# Wulff's theorem and the Gibbs–Thomson constant for crystals and voids

The aim is to find the shape that a faceted body takes at fixed volume, and to link its size to the chemical potential of its atoms. The body, called $K$, is either a crystal surrounded by gas or a void surrounded by crystal. At each stop marked **Predict**, write down your own answer before reading on.

## 1. Premises and conventions

1. The surface of $K$ consists of flat faces. Their unit normals, pointing out of $K$, belong to a finite list $\mathbf n_1,\dots,\mathbf n_M$. The competing shapes are convex polyhedra with face normals from this list.
2. Face $i$ has area $A_i$ and surface free energy $\gamma_i>0$ per area. Temperature, gas pressure and the chemical potential of hydrogen are fixed and equal everywhere in the gas. Hydrogen adsorbed on a face is included in $\gamma_i$, which is therefore a surface excess of the grand potential with respect to hydrogen.
3. Each dividing plane is placed so that the surface has no excess of atoms of the solid. The solid is rigid, with a fixed volume $\Omega$ per atom.
4. The $\gamma_i$ do not depend on the size of $K$. Edges and corners carry no energy of their own, and elastic energy is left out.
5. $K$ contains so many atomic volumes that its volume $V$ is treated as continuous.

The quantity to be minimised at fixed $V$ is

$$E(K)=\sum_i\gamma_iA_i .$$

For a void, $\mathbf n_i$ points from the void into the solid, so the outward normal of the solid is $-\mathbf n_i$. The value $\gamma_i$ then belongs to the solid surface with outward normal $-\mathbf n_i$. If the crystal has inversion symmetry, $\mathbf n_i$ and $-\mathbf n_i$ have equal surface free energies, and the void and the crystal have the same set of $\gamma_i$.

## 2. Volume from face distances

Choose a point inside $K$ and let $h_i$ be its distance from the plane of face $i$.

**Predict.** How can $V$ be written with the $h_i$ and $A_i$?

Join the point to all the corners of $K$. This divides $K$ into pyramids, one on each face. The pyramid on face $i$ has base $A_i$ and height $h_i$, hence volume $h_iA_i/3$. Therefore

$$V=\frac13\sum_i h_iA_i .$$

The energy is a sum of the same areas with weights $\gamma_i$. If the weights $\gamma_i$ and $h_i$ are proportional, energy and volume are tied together. The next two sections prove that the minimum has this property.

## 3. The Wulff body and a lower bound

Build a reference body directly from the surface free energies:

$$W=\{\mathbf x:\ \mathbf x\cdot\mathbf n_i\le\gamma_i\ \text{for every } i\}.$$

Its coordinates have the unit of energy per area, and its volume $V_W$ has the cube of that unit. The normals are assumed to enclose a bounded region, as the six normals of a cube already do. Since all $\gamma_i$ are positive and the list is finite, $W$ contains a small ball around the origin. It is convex because it is an intersection of half-spaces.

Define the support function of $W$ as

$$h_W(\mathbf n)=\max_{\mathbf x\in W}\mathbf x\cdot\mathbf n .$$

**Predict.** Which is larger, $h_W(\mathbf n_i)$ or $\gamma_i$?

Every point of $W$ satisfies $\mathbf x\cdot\mathbf n_i\le\gamma_i$, so the maximum does too:

$$h_W(\mathbf n_i)\le\gamma_i .$$

Multiplying by $A_i\ge0$ and summing gives

$$E(K)\ \ge\ \sum_iA_i\,h_W(\mathbf n_i).$$

The right-hand side is bounded by Minkowski's first inequality. For a convex polyhedron $K$ of positive volume and a bounded, closed convex body $W$ of positive volume, it states

$$\sum_iA_i\,h_W(\mathbf n_i)\ \ge\ 3(V_WV^2)^{1/3},$$

with equality if and only if $K$ is a scaled and shifted copy of $W$. Combining the two steps,

$$E(K)\ \ge\ 3(V_WV^2)^{1/3}.$$

The bound depends on the volume of $K$ but not on its shape.

## 4. The shape that reaches the bound

**Predict.** Which shape should be tried to turn the bound into an equality?

The equality condition suggests $K=tW$, with a scale factor $t>0$. Let $a_i$ be the face areas of $W$. Each face of $W$ with positive area lies in one of the planes $\mathbf x\cdot\mathbf n_i=\gamma_i$, so its distance from the origin is $\gamma_i$. The pyramid formula applied to $W$ reads

$$V_W=\frac13\sum_i\gamma_ia_i .$$

Scaling by $t$ multiplies areas by $t^2$ and volumes by $t^3$. Hence

$$E(tW)=t^2\sum_i\gamma_ia_i=3t^2V_W,\qquad V=t^3V_W .$$

Inserting this $V$ into the bound gives

$$3(V_W\,t^6V_W^2)^{1/3}=3t^2V_W ,$$

which is the energy of $tW$. The bound is reached, so $tW$ minimises $E$ among the competing shapes of its volume.

Could a different shape reach the same energy? It would also have to satisfy Minkowski's inequality with equality, and would then be a scaled copy of $W$. Equal volume fixes the scale. The minimiser is therefore unique up to a shift.

The image of the origin under scaling and shifting is called the **Wulff point**. A face present on the equilibrium body lies at distance $h_i=t\gamma_i$ from it. With $\lambda=1/t$,

$$\boxed{\frac{\gamma_i}{h_i}=\lambda\quad\text{for every facet present}}$$

**Predict.** What happens to an orientation that is in the list but has no face on $W$?

The inequality $h_W(\mathbf n_i)\le\gamma_i$ still holds for it. After scaling, the plane at distance $\gamma_i/\lambda$ lies outside the body or touches it without forming a face. An absent orientation thus places no face at that distance.

## 5. The meaning of the constant

The ratio $\lambda$ has the unit of energy per volume. To find its physical meaning, let the volume change while the body keeps its equilibrium shape. Section 4 gives the minimum energy as a function of volume:

$$E_{\min}(V)=3(V_WV^2)^{1/3}.$$

**Predict.** Is $dE_{\min}/dV$ equal to $\lambda$, $2\lambda$ or $3\lambda$?

Differentiation gives

$$\frac{dE_{\min}}{dV}=2\left(\frac{V_W}{V}\right)^{1/3}.$$

Since $V=t^3V_W=V_W/\lambda^3$, the bracket to the power $1/3$ is $\lambda$. Therefore

$$\frac{dE_{\min}}{dV}=2\lambda .$$

The value $3\lambda$ belongs to the average $E_{\min}/V$. The derivative is smaller because the energy grows as the power $2/3$ of the volume.

## 6. From volume to chemical potential

Take as reference a large piece of the same solid with a flat surface in the same gas. For a void, this can be a flat outer surface of the surrounding solid. Let $\delta\mu$ be the chemical potential of an atom of the solid at the surface of $K$, minus its value at the flat reference surface.

Move one atom from the reference surface to the surface of $K$. The total volume of solid does not change, so neither does the total volume of gas, and the gas pressure does no net work. The flat surface moves along its normal and keeps its area. What remains is the change of $E_{\min}$.

**Crystal.** The added atom increases the volume of the crystal by $\Omega$. Hence

$$\delta\mu_{\text{crystal}}=+\Omega\frac{dE_{\min}}{dV}=+2\Omega\lambda .$$

**Predict.** What changes when the atom is added to the wall of a void?

**Void.** The atom fills part of the void and reduces its volume by $\Omega$. Hence

$$\delta\mu_{\text{void}}=-\Omega\frac{dE_{\min}}{dV}=-2\Omega\lambda .$$

The two cases can be collected in one statement:

$$\boxed{\frac{\gamma_i}{h_i}=\frac{|\delta\mu|}{2\Omega},\qquad \delta\mu>0\ \text{for a crystal},\quad \delta\mu<0\ \text{for a void}}$$

Transferring atoms from a flat surface to the void wall therefore lowers the total potential, and the void shrinks if such transfer is possible. The shape result refers to a fixed volume, while the sign of $\delta\mu$ gives the direction in which the volume would change.

### Vacancies beside a void

Let vacancies in the solid be dilute and ideal, with site fraction $c$, and let each vacant site keep the volume $\Omega$. Moving an atom from a lattice site to the flat reference surface changes the potential by $g_f+k_BT\ln c$, where $g_f$ is the formation free energy. Equilibrium with the flat surface requires

$$g_f+k_BT\ln c_{\text{flat}}=0 .$$

If the atom joins the void wall instead, the term $\delta\mu_{\text{void}}=-2\Omega\lambda$ is added:

$$g_f+k_BT\ln c_{\text{void}}-2\Omega\lambda=0 .$$

Subtracting the first condition from the second gives

$$\frac{c_{\text{void}}}{c_{\text{flat}}}=\exp\!\left(\frac{2\Omega\lambda}{k_BT}\right).$$

The excess chemical potential of a vacancy at the void is thus $+2\Omega\lambda$, opposite in sign to that of an atom.

## 7. A direct check on a truncated octahedron

The general proof used Minkowski's inequality. A two-parameter shape allows the same result to be obtained by ordinary differentiation.

Start with the octahedron $|x|+|y|+|z|\le s$. Its eight $\{111\}$ faces have distance $h_1=s/\sqrt3$ from the centre. Cut off each of its six tips at depth $d$, with $0<d<s/2$ so that the cuts do not meet. The new $\{100\}$ faces have distance $h_0=s-d$.

At depth $u$ below a tip, the cross-section is a square of area $2u^2$. Each removed tip has the volume $\int_0^d2u^2\,du=2d^3/3$, and the full octahedron consists of two pyramids of volume $2s^3/3$ each. Therefore

$$V=\frac43s^3-4d^3 .$$

The total area of the six square faces is $A_0=12d^2$. The full octahedron has $\{111\}$ area $4\sqrt3\,s^2$. Each cut removes four triangles of area $\sqrt3\,d^2/2$, so the six cuts remove $12\sqrt3\,d^2$. This leaves

$$A_1=\sqrt3\,(4s^2-12d^2).$$

With surface free energies $\gamma_0$ and $\gamma_1$, the energy is

$$E=12\gamma_0d^2+\sqrt3\,\gamma_1(4s^2-12d^2).$$

**Predict.** If $s$ grows at fixed volume, how must $d$ change?

Setting $dV=4s^2\,ds-12d^2\,dd=0$ gives

$$\left(\frac{\partial d}{\partial s}\right)_V=\frac{s^2}{3d^2}.$$

The cuts must become deeper. By the chain rule,

$$\left(\frac{\partial E}{\partial s}\right)_V=8\sqrt3\,\gamma_1s+24d(\gamma_0-\sqrt3\,\gamma_1)\frac{s^2}{3d^2}
=\frac{8s}{d}\left[\gamma_0s-\sqrt3\,\gamma_1(s-d)\right].$$

The derivative vanishes when $\gamma_0s=\sqrt3\,\gamma_1h_0$. Using $s=\sqrt3\,h_1$,

$$\frac{\gamma_0}{h_0}=\frac{\gamma_1}{h_1}.$$

This solution lies in the permitted interval $0<d<s/2$ when $\sqrt3/2<\gamma_0/\gamma_1<\sqrt3$.

To see that it is a minimum, note that $d/s$ rises with $s$ at fixed volume:

$$\left(\frac{\partial(d/s)}{\partial s}\right)_V=\frac{s^3-3d^3}{3s^2d^2}>0,$$

because $d<s/2$. The square bracket divided by $s$ is $\gamma_0-\sqrt3\,\gamma_1(1-d/s)$, which rises with $d/s$. The derivative of $E$ therefore passes from negative to positive.

This change of sign appears as a minimum when the energy at fixed volume, in the dimensionless form $E/(\gamma_1V^{2/3})$, is plotted against $d/s$ for an assumed ratio $\gamma_0/\gamma_1=$ 1.08. The curve falls until $d/s=$ 0.376, where $\gamma_0/h_0=\gamma_1/h_1$, and then rises. At this point it touches the lower bound $3(V_WV^2)^{1/3}$ of section 3, drawn in the same units, and everywhere else it lies above it.

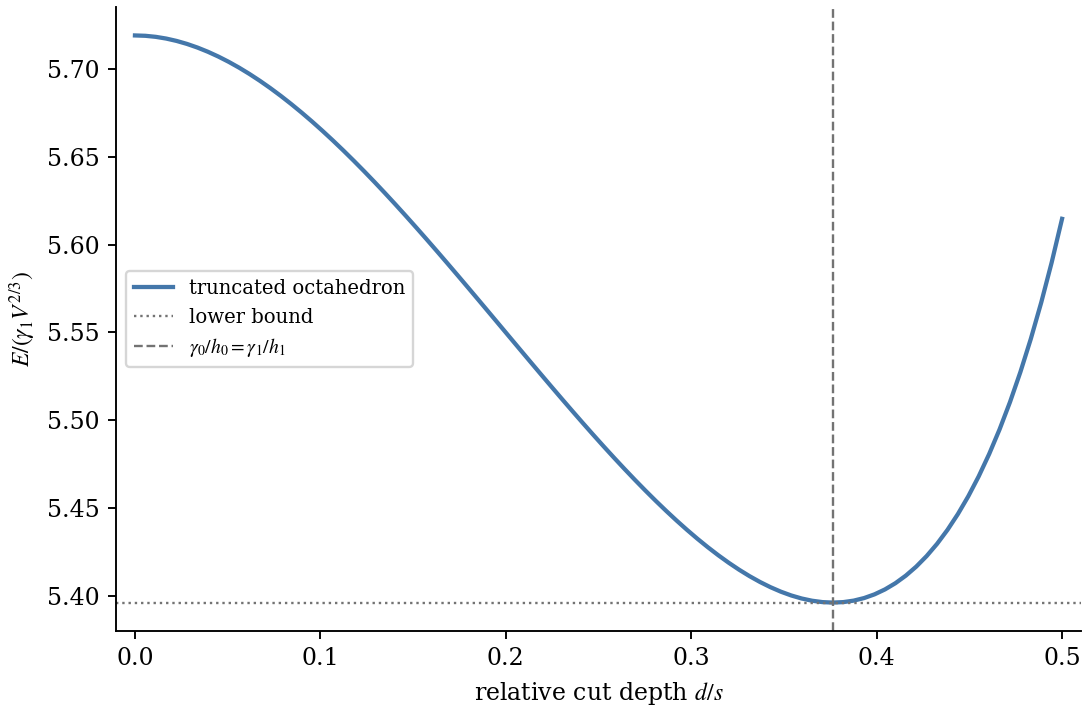

The constant can be checked as well. At fixed $d/s$, $E$ scales as $s^2$ and $V$ as $s^3$, so $dE/dV=\frac23E/V$. At equilibrium, $E=\lambda(h_0A_0+h_1A_1)=3\lambda V$, and again $dE/dV=2\lambda$.

## 8. Numerical illustration: a void annealed in hydrogen

Consider a void in a silicon-like model semiconductor with full cubic symmetry, including inversion. It is annealed in hydrogen at 1400 K and has reached its equilibrium shape at fixed volume. The given distance from its centre to each $\{111\}$ wall is 50 nm. The model has an assumed atomic volume $\Omega=$ 0.02 nm³ and these assumed surface free energies in hydrogen:

| Family | assumed $\gamma$ (J/m²) |
|---|---:|
| $\{111\}$ | 1.25 |
| $\{100\}$ | 1.35 |
| $\{311\}$ | 1.40 |
| $\{110\}$ | 1.45 |

### Are all four families present?

The theorem gives distances for facets that are present, so presence has to be shown first. Consider the point $\gamma_i\mathbf n_i$, the foot of the perpendicular from the origin to plane $i$. If

$$\gamma_i\,\mathbf n_i\cdot\mathbf n_j<\gamma_j\quad\text{for every } j\ne i,$$

this point lies strictly inside all the other half-spaces. A small disc around it in plane $i$ then belongs to $W$, and face $i$ has positive area.

Within one family the condition holds because two different unit normals have a scalar product below 1. For two families, it holds in both directions if the largest cosine between their normals is below the ratio of the smaller to the larger $\gamma$. The largest cosine is found by giving both normals non-negative indices in the same descending order.

| Pair | largest cosine | its value | smaller $\gamma$ / larger $\gamma$ |
|---|---|---:|---:|
| $\{111\}$, $\{100\}$ | $1/\sqrt3$ | 0.577 | 0.926 |
| $\{111\}$, $\{311\}$ | $5/\sqrt{33}$ | 0.870 | 0.893 |
| $\{111\}$, $\{110\}$ | $2/\sqrt6$ | 0.816 | 0.862 |
| $\{100\}$, $\{311\}$ | $3/\sqrt{11}$ | 0.905 | 0.964 |
| $\{100\}$, $\{110\}$ | $1/\sqrt2$ | 0.707 | 0.931 |
| $\{311\}$, $\{110\}$ | $4/\sqrt{22}$ | 0.853 | 0.966 |

In every row the cosine is smaller than the ratio. All four families are present on the model void.

### Distances and chemical potential

**Predict.** Which walls are farthest from the centre?

The distances are proportional to the surface free energies, so the $\{110\}$ walls are farthest. The common ratio is

$$\lambda=\frac{\gamma_{111}}{h_{111}},$$

with the value 2.50 × 10⁷ J/m³. From $h_i=\gamma_i/\lambda$ follow

- $h_{100}=$ 54 nm,
- $h_{311}=$ 56 nm,
- $h_{110}=$ 58 nm.

The chemical potential of an atom at the void wall, relative to a flat surface, is

$$\delta\mu_{\text{void}}=-2\Omega\lambda,$$

which is −6.24 meV. The corresponding equilibrium vacancy ratio $c_{\text{void}}/c_{\text{flat}}$ is 1.053. These values belong to the model with the assumed $\gamma_i$ and $\Omega$. Its void has a single ratio $\gamma_i/h_i$ on all four families, and its atoms have a lower chemical potential at the void wall than at a flat surface.